THE PROBLEM

On the conductivity. A homogeneous, isotropic solid conducts heat by Fourier's law, J = −k∇T, with

k(T) = k₀(T₀/T)ⁿ,  n ≥ 1.  (1)

T is the absolute temperature and T₀ that of the sink, so k₀ is the conductivity at the sink temperature. The law is taken to hold at every temperature that occurs.

On the boundaries. The body is bounded and connected, and its state is steady. A part S of its surface, of nonzero area, is the isothermal sink. Through the remainder S′ a prescribed flux g ≥ 0 enters, with g = 0 on insulated faces. A prescribed power density q ≥ 0 is released inside. With ν the outward normal,

∇·(k∇T) = −q inside,  T = T₀ on S,  k ∂T/∂ν = g on S′.  (2)

On what D is. D is a field: the rise that the same sources produce in the same body when the conductivity is held at k₀. It obeys

k₀∇²D = −q inside,  D = 0 on S,  k₀ ∂D/∂ν = g on S′.  (3)

We take the shape and the sources to be such that (3) has a solution that is continuous up to the surface and regular enough for Green's identity. The minimum principle gives D ≥ 0. Its largest value is called Dmax.

On why (3) identifies a field. The difference w of two solutions has ∇²w = 0, with w = 0 on S and ∂w/∂ν = 0 on S′. Green's identity gives ∫|∇w|² dV = ∮ w ∂w/∂ν dA = 0. Hence w is constant, and the constant is zero because of S. Any field that satisfies (3) is therefore D.

FIRST ROUTE: CHANGE THE DEPENDENT VARIABLE

On the choice of variable. We seek a function of temperature whose gradient carries the heat flux with the constant coefficient k₀. This is the Kirchhoff variable

θ(T) = (1/k₀) ∫ k(T′) dT′, taken from T₀ to T.

The chain rule gives k₀∇θ = k∇T.

On the three conditions. Inside the body, (2) becomes k₀∇²θ = −q. On S′ it becomes k₀ ∂θ/∂ν = g. On S the two limits of the integral coincide, so θ = 0. These are the three conditions of (3), and so θ = D at every point.

On the inversion. For n > 1 the integral of (1) is

θ(T) = [T₀/(n−1)] [1 − (T₀/T)^(n−1)].  (4)

Setting θ = D gives (T₀/T)^(n−1) = 1 − (n−1)D/T₀, that is,

T = T₀ [1 − (n−1)D/T₀]^(−1/(n−1)).  (5)

For n = 1 the integral is θ = T₀ ln(T/T₀), and

T = T₀ exp(D/T₀).  (6)

Equation (6) is also the limit of (5), since ln(T/T₀) = −ln[1 − (n−1)D/T₀]/(n−1) tends to D/T₀ as n → 1.

On where the divergence comes from. For n > 1 the area under k(T) from T₀ to infinity is finite. As T grows without bound, θ rises monotonically toward

Dc = T₀/(n−1).  (7)

If Dmax < Dc, every value of D belongs to one temperature, and reversing the steps shows that (5) solves (2). If Dmax ≥ Dc, no finite temperature has θ = Dmax, so no bounded steady state exists. The sources were fixed throughout, so this limit involves no electrical feedback. For n = 1 the logarithm is unbounded, and every finite Dmax has a steady state.

On what stays unchanged. Since J = −k₀∇θ = −k₀∇D, the heat flux is that of the constant-conductivity problem. Since T increases with D, the isotherms keep their shapes and the hottest point keeps its place. The temperatures attached to the isotherms change.

SECOND ROUTE: TURN THE POWER UP FROM ZERO

On the family of states. Keep T as the unknown and replace the sources by λq and λg, with λ running from 0 to 1. At λ = 0 the body is at T₀. Assume that the steady field depends smoothly on λ, so that derivatives in λ and in position commute. Define the response s = ∂T/∂λ.

On the equation for the response. The derivative of k∇T with respect to λ has two terms, one from the change of gradient and one from the change of conductivity. By the product rule they form a single gradient:

∂(k∇T)/∂λ = k∇s + (dk/dT) s ∇T = ∇(ks).

Differentiating the heat equation and its boundary conditions with respect to λ thus gives

∇²(ks) = −q inside,  ks = 0 on S,  ∂(ks)/∂ν = g on S′.

The middle condition holds because the sink temperature does not depend on λ. The field ks/k₀ satisfies (3), so ks = k₀D for every λ:

∂T/∂λ = D (T/T₀)ⁿ.  (8)

On what has been gained. Equation (8) has no spatial derivative, so each point heats up according to its own ordinary differential equation. Where D = 0 the temperature stays at T₀. Elsewhere put u = T/T₀ and x = λD/T₀, which gives

du/dx = uⁿ,  u(0) = 1.

The right side is analytic for u > 0, so the solution is unique and is given near x = 0 by its Taylor series.

On finding every order. Suppose the m-th derivative of u is cₘ u^(1+m(n−1)), which is true for m = 0 with c₀ = 1. Differentiating once more and using du/dx = uⁿ reproduces the form for m + 1, with

cₘ₊₁ = [1 + m(n−1)] cₘ.

Thus c₁ = 1, c₂ = n, c₃ = n(2n−1), and u = Σ cₘxᵐ/m!, summed from m = 0. At λ = 1,

T − T₀ = D + nD²/(2T₀) + n(2n−1)D³/(6T₀²) + …  (9)

On summing the series. For n = 1 every cₘ is 1, and the sum is the exponential (6). For n > 1 write b = 1/(n−1) and z = (n−1)x. Then cₘ = (n−1)ᵐ b(b+1)…(b+m−1), and the binomial series gives

u = Σ b(b+1)…(b+m−1) zᵐ/m! = (1 − z)^(−b).

At λ = 1 this is (5).

On the divergence seen from this side. The ratio of successive terms is x[1 + m(n−1)]/(m+1), which tends to (n−1)x. The series converges for x < 1/(n−1), and its sum grows without bound as x approaches that value. The hottest point gets there first, at λDmax = T₀/(n−1), in agreement with (7).

On the word amplification. All coefficients in (9) are positive. The factor A = (T − T₀)/D therefore exceeds 1 for D > 0 and grows with D. Values of D from separate sources add, because (3) is linear, but where they overlap the true rise exceeds the sum of the separate true rises. Each cₘ is also nondecreasing in n, so (6) is a lower bound on (5).

WHAT EACH ROUTE ASSUMES

On the shared premises. Both routes use steady Fourier conduction, a conductivity that varies with position through T alone, prescribed sources, an isothermal sink and the uniqueness of (3). Neither assumes one-dimensional flow or a small rise.

On the first route. The identity θ = D needs a positive, continuous k(T), and the power law enters when the integral is evaluated. Nothing is assumed about how the state is reached. This route therefore proves that the bounded steady state is unique below the threshold and absent at or above it. If (1) is granted up to some temperature T₁, the result holds for Dmax ≤ θ(T₁). The divergence rests on continuing (1) to arbitrarily high temperature.

On the second route. It needs a differentiable k(T) and a smooth family of steady states that starts from the unpowered body. The summation uses the power law through the recursion for cₘ. By itself this route describes that one family and does not exclude others. It yields the differential thermal resistance directly: if the sources scale with a total power P and D = RP at the point considered, (8) gives dT/dP = R(T/T₀)ⁿ.

On why the sink is isothermal. Replace T = T₀ on S by contact through a heat transfer coefficient h, so that −k ∂T/∂ν = h(T − T₀). Then −k₀ ∂θ/∂ν = h(T − T₀), whereas the constant-conductivity rise obeys −k₀ ∂D/∂ν = hD. The identity θ = D would require T − T₀ = D on S, which A > 1 excludes wherever D > 0.

A MODEL DIAMOND TRANSISTOR

On the parameters. Represent one gate finger of a single-crystal diamond transistor by a half-cylindrical shell with insulated flat faces and ends. The assumed parameters are k₀ = 2000 W/(m K), n = 1.2, an inner radius r₁ = 0.5 µm and an outer radius r₂ = 300 µm. The outer surface is the sink, at T₀ = 300 K. All numbers below are the model's.

On the value of D. A power P′ per unit gate width enters uniformly through the inner surface. The flux at radius r is P′/(πr), so D(r) = P′ ln(r₂/r)/(πk₀). At the inner surface D = R′P′, with R′ = ln(r₂/r₁)/(πk₀) = 1.02 K mm/W. Equation (5) gives there:

P′ (W/mm) | D (K) | T (K) | A | (T/T₀)ⁿ
50 | 50.9 | 357 | 1.11 | 1.23
100 | 102 | 426 | 1.24 | 1.52
200 | 204 | 622 | 1.58 | 2.40
300 | 305 | 937 | 2.08 | 3.92

The last column is the factor by which the differential resistance exceeds R′. For the last row, the lower bound (6) is 830 K.

On the power limit. The threshold (7) is Dc = 1500 K, reached at P′ = 1473 W/mm. A finite temperature ceiling is met at a lower power. For a ceiling of 600 K, (4) allows D = 194 K, or P′ = 191 W/mm. This is the fraction 0.647 of the 295 W/mm that a constant conductivity k₀ would allow.

The temperature of the inner surface, plotted against P′, bends upward from the constant-conductivity line T₀ + R′P′ and meets the 600 K ceiling at 191 W/mm instead of 295 W/mm. The curves are (5) with n = 1.2, its lower bound (6) and that line, all for T₀ = 300 K and R′ = 1.02 K mm/W. Over the range shown, the bound (6) already accounts for most of the excess over the line.

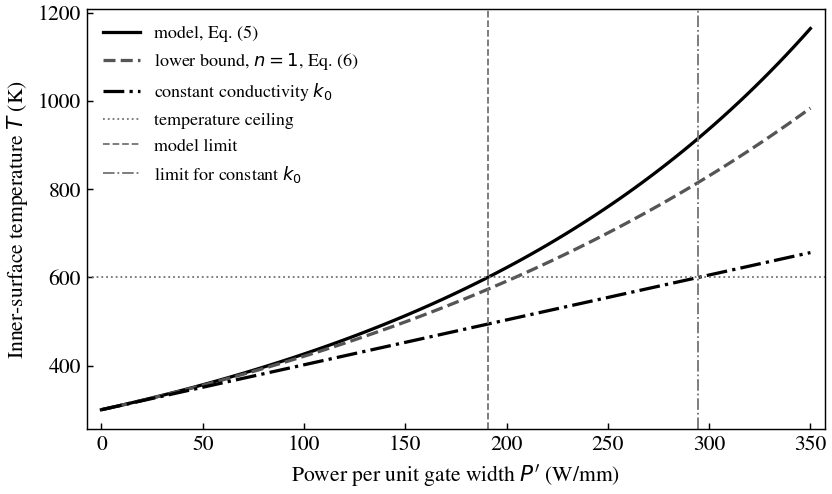

